## Directional masses of a cubic triplet

A threefold level at the zone centre of a cubic crystal in general has no single effective mass. Second-order partitioning gives a three-by-three matrix with three constants $L$, $M$, $N$, and its eigenvalues along a direction give the masses there.

### Premises and conventions

The one-electron Hamiltonian is $H_0=p^2/2m+V(\mathbf r)$, with free-electron mass $m$ and a real, local, periodic potential $V$. Spin–orbit coupling is left out. The crystal has the full cubic point symmetry $O_h$ about a lattice site. At $\mathbf k=0$ there is a level $E_v$ with three real orthonormal functions $X,Y,Z$, which transform like the coordinates $x,y,z$. All other levels $E_r$ at $\mathbf k=0$ differ from $E_v$. Energies are electron energies, kept through order $k^2$.

### From the full problem to three bands

Write a Bloch function as $e^{i\mathbf k\cdot\mathbf r}u_{\mathbf k}$. Its periodic part obeys $H_{\mathbf k}u_{\mathbf k}=Eu_{\mathbf k}$ with

$$H_{\mathbf k}=H_0+\frac{\hbar^2k^2}{2m}+\frac{\hbar}{m}\,\mathbf k\cdot\mathbf p .$$

Expand $u_{\mathbf k}$ in the triplet, with amplitudes $a_i$, and in the outer states, with amplitudes $b_r$. The functions $X,Y,Z$ are odd under inversion and so is $\mathbf p$. Hence $\langle i|\mathbf p|j\rangle=0$ within the triplet, and the projections of the eigenvalue equation are

$$\Big(E_v+\frac{\hbar^2k^2}{2m}-E\Big)a_i+\frac{\hbar}{m}\sum_r\mathbf k\cdot\mathbf p_{ir}\,b_r=0,$$

$$\Big(E_r+\frac{\hbar^2k^2}{2m}-E\Big)b_r+\frac{\hbar}{m}\sum_j\mathbf k\cdot\mathbf p_{rj}\,a_j+\frac{\hbar}{m}\sum_s\mathbf k\cdot\mathbf p_{rs}\,b_s=0 .$$

For the three bands that start at $E_v$, the second equation gives $b_r=O(k)$, because $E_r\neq E_v$. The first then gives $E-E_v=O(k^2)$. To first order in $k$ the second equation therefore reads

$$b_r=\frac{\hbar}{m}\sum_j\frac{\mathbf k\cdot\mathbf p_{rj}}{E_v-E_r}\,a_j .$$

Inserting this in the first equation leaves $\sum_jH_{ij}a_j=(E-E_v)a_i$ with

$$H_{ij}(\mathbf k)=\frac{\hbar^2k^2}{2m}\delta_{ij}+\frac{\hbar^2}{m^2}\sum_r\frac{(\mathbf k\cdot\mathbf p_{ir})(\mathbf k\cdot\mathbf p_{rj})}{E_v-E_r}.$$

This is a Hermitian matrix, quadratic in $\mathbf k$.

### Cubic symmetry leaves three constants

Let a point operation act on vectors by the orthogonal matrix $R$. It leaves $H_0$ unchanged, turns $\mathbf k\cdot\mathbf p$ into $(R\mathbf k)\cdot\mathbf p$, and mixes $X,Y,Z$ by $R$. Therefore

$$H(R\mathbf k)=R\,H(\mathbf k)\,R^{T}.$$

- The reflections $x\to-x$, $y\to-y$ and $z\to-z$ make $H_{xx}$ even in each component of $\mathbf k$. It contains $k_x^2,k_y^2,k_z^2$ and no mixed products.
- The reflection that exchanges $y$ and $z$ gives $k_y^2$ and $k_z^2$ the same coefficient in $H_{xx}$.
- The first three reflections make $H_{xy}$ odd in $k_x$, odd in $k_y$ and even in $k_z$, so $H_{xy}=Nk_xk_y$.
- The reflection that exchanges $x$ and $y$ gives $H_{yx}=H_{xy}$. With Hermiticity, $N$ is real.
- The threefold rotation $x\to y\to z\to x$ carries the same constants to the other elements.

Thus

$$H_{xx}=Lk_x^2+M(k_y^2+k_z^2),\qquad H_{xy}=Nk_xk_y,$$

and cyclically. Here $L$ and $M$ include the free-electron term $\hbar^2/2m$. With $\Delta=L-M-N$ the matrix can be written as

$$H(\mathbf k)=Mk^2\,\mathbb 1+N\,\mathbf k\mathbf k^{T}+\Delta\,\mathrm{diag}(k_x^2,k_y^2,k_z^2).\tag{1}$$

The diagonal element confirms it: $Mk^2+(N+\Delta)k_x^2=Mk^2+(L-M)k_x^2=H_{xx}$.

### Eigenvalues along the three axes

Set $\mathbf k=k\mathbf n$ with a unit vector $\mathbf n$, and $H=k^2W(\mathbf n)$. The eigenvalues $A$ of $W$ are the band curvatures in $E=E_v+Ak^2$.

**Along [100].** The matrix is diagonal, $W=\mathrm{diag}(L,M,M)$, so $A=L,\,M,\,M$.

**Along [110].** With $n_x=n_y=1/\sqrt2$ and $n_z=0$,

$$W=\begin{pmatrix}(L+M)/2&N/2&0\\N/2&(L+M)/2&0\\0&0&M\end{pmatrix}.$$

The vectors $(1,1,0)$, $(1,-1,0)$ and $(0,0,1)$ are eigenvectors, with

$$A=\frac{L+M+N}{2},\qquad\frac{L+M-N}{2},\qquad M .$$

**Along [111].** Each diagonal element is $(L+2M)/3$ and each off-diagonal element is $N/3$. Since $n_in_j=1/3$,

$$W=\frac{L+2M-N}{3}\,\mathbb 1+N\,\mathbf n\mathbf n^{T}.$$

The vector $\mathbf n$ has the eigenvalue $(L+2M+2N)/3$. The two directions normal to $\mathbf n$ share the eigenvalue $(L+2M-N)/3$.

In each case one eigenvector is parallel to $\mathbf k$ (longitudinal) and two are normal to it (transverse). In terms of $\Delta$:

| Direction | Longitudinal | Transverse | Transverse |
|---|---|---|---|
| [100] | $L$ | $M$ | $M$ |
| [110] | $L-\Delta/2$ | $M+\Delta/2$ | $M$ |
| [111] | $L-2\Delta/3$ | $M+\Delta/3$ | $M+\Delta/3$ |

The sum of each row is $L+2M$, which is the trace of $W(\mathbf n)$ for every $\mathbf n$.

### The condition for isotropic bands

Call the triplet isotropic if the set of three curvatures is the same in all directions. *This holds if and only if $N=L-M$.*

**Necessity.** The set along [111] must equal $\{L,M,M\}$, and it contains $(L+2M-N)/3$ at least twice. If $L\neq M$, the value that occurs twice in $\{L,M,M\}$ is $M$. If $L=M$, all its members are $M$. In both cases $(L+2M-N)/3=M$, which gives $N=L-M$.

**Sufficiency.** If $N=L-M$, then $\Delta=0$ and (1) becomes $H=Mk^2\mathbb 1+(L-M)\mathbf k\mathbf k^T$. Its eigenvalues are $Lk^2,Mk^2,Mk^2$ for every direction of $\mathbf k$.

The sign of $N$ matters here. The choice $N=-(L-M)$ also gives equal sets along [100] and [110], since it exchanges the first two eigenvalues along [110]. Along [111], however, it gives the double curvature $(2L+M)/3$, which equals $M$ only when $L=M$.

### Hole masses at the valence top of MgO

For a band that curves downward, $A<0$, define the positive hole mass by $E=E_v-\hbar^2k^2/2m_h$. Then

$$m_h=-\frac{\hbar^2}{2A}.$$

Miglio (2020) lists the band edges of rock-salt MgO as Γ(3)/Γ. The oxygen 2p valence top is modelled here as a triplet at Γ that satisfies the premises above. The three constants are assumed parameters of this model, in units of $\hbar^2/2m$:

- $L$: −2.9
- $M$: −0.5
- $N$: −2.8

In these units $m_h/m=-1/A$. Isotropy would require $N$ to be -2.4, so the model bands are anisotropic, with $\Delta$ equal to 0.4.

The level is a maximum in every direction. For a unit vector $\mathbf v$, (1) gives

$$\mathbf v^TW\mathbf v=M+N(\mathbf n\cdot\mathbf v)^2+\Delta\sum_in_i^2v_i^2\le M+\Delta=L-N,$$

because $N<0$, $\Delta>0$ and $\sum_in_i^2v_i^2\le1$. The bound $L-N$ is -0.1, which is negative.

The hole masses, in units of $m$, are:

| Direction | Longitudinal | Transverse | Transverse |
|---|---|---|---|
| [100] | 0.345 | 2.00 | 2.00 |
| [110] | 0.323 | 3.33 | 2.00 |
| [111] | 0.316 | 2.73 | 2.73 |

For [110] the first transverse entry belongs to the eigenvector $(1,-1,0)$ and the second to $(0,0,1)$. The positive $\Delta$ brings the curvature $M+\Delta/2$ closer to zero than $M$, so the heaviest hole in the table is the first transverse one along [110]. The same $\Delta$ makes the longitudinal curvature more negative, and the lightest hole is the longitudinal one along [111]. The reciprocal masses in each row add up to 3.9, as the trace requires.

The conversion of the eigenvalues of $W(\mathbf n)$ to hole masses by $m_h/m=-1/A$ is plotted for directions that turn from [001], equivalent to [100], through [111] to [110], with $L$, $M$ and $N$ fixed at −2.9, −0.5 and −2.8 in units of $\hbar^2/2m$. The two heavy masses coincide at [001] and again at [111]; beyond it the mass for the eigenvector $(1,-1,0)$ keeps rising up to [110], while the other returns to its value at [001]. The light mass changes little over the whole range.

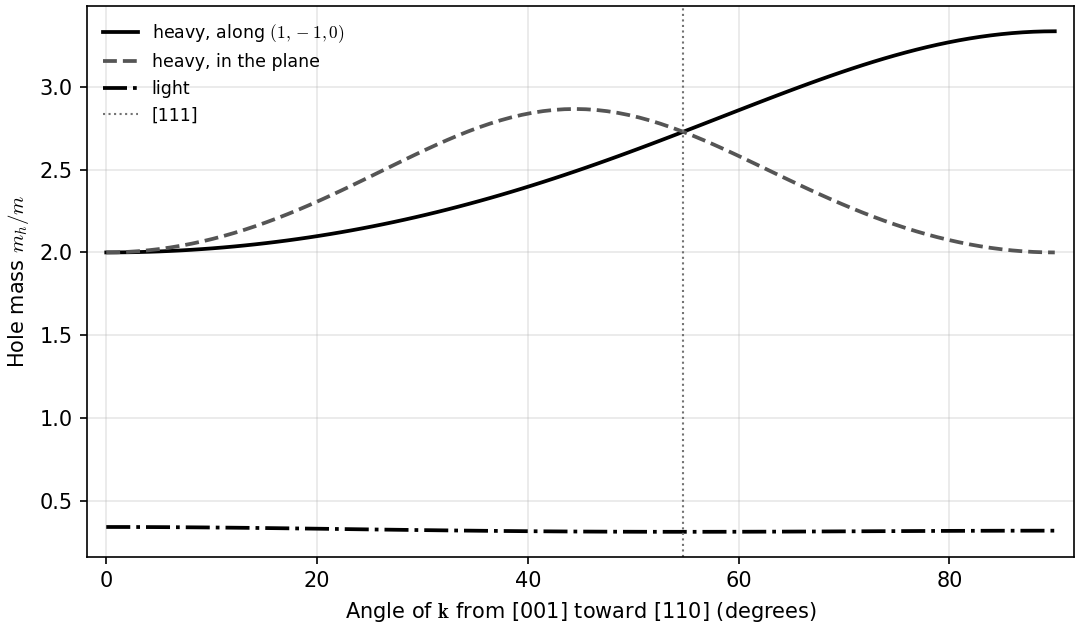

At $k=$ 1 nm⁻¹ the heaviest band along [110] lies 11.4 meV below the valence top. A transverse band along [100] lies 19.0 meV below it at the same $k$.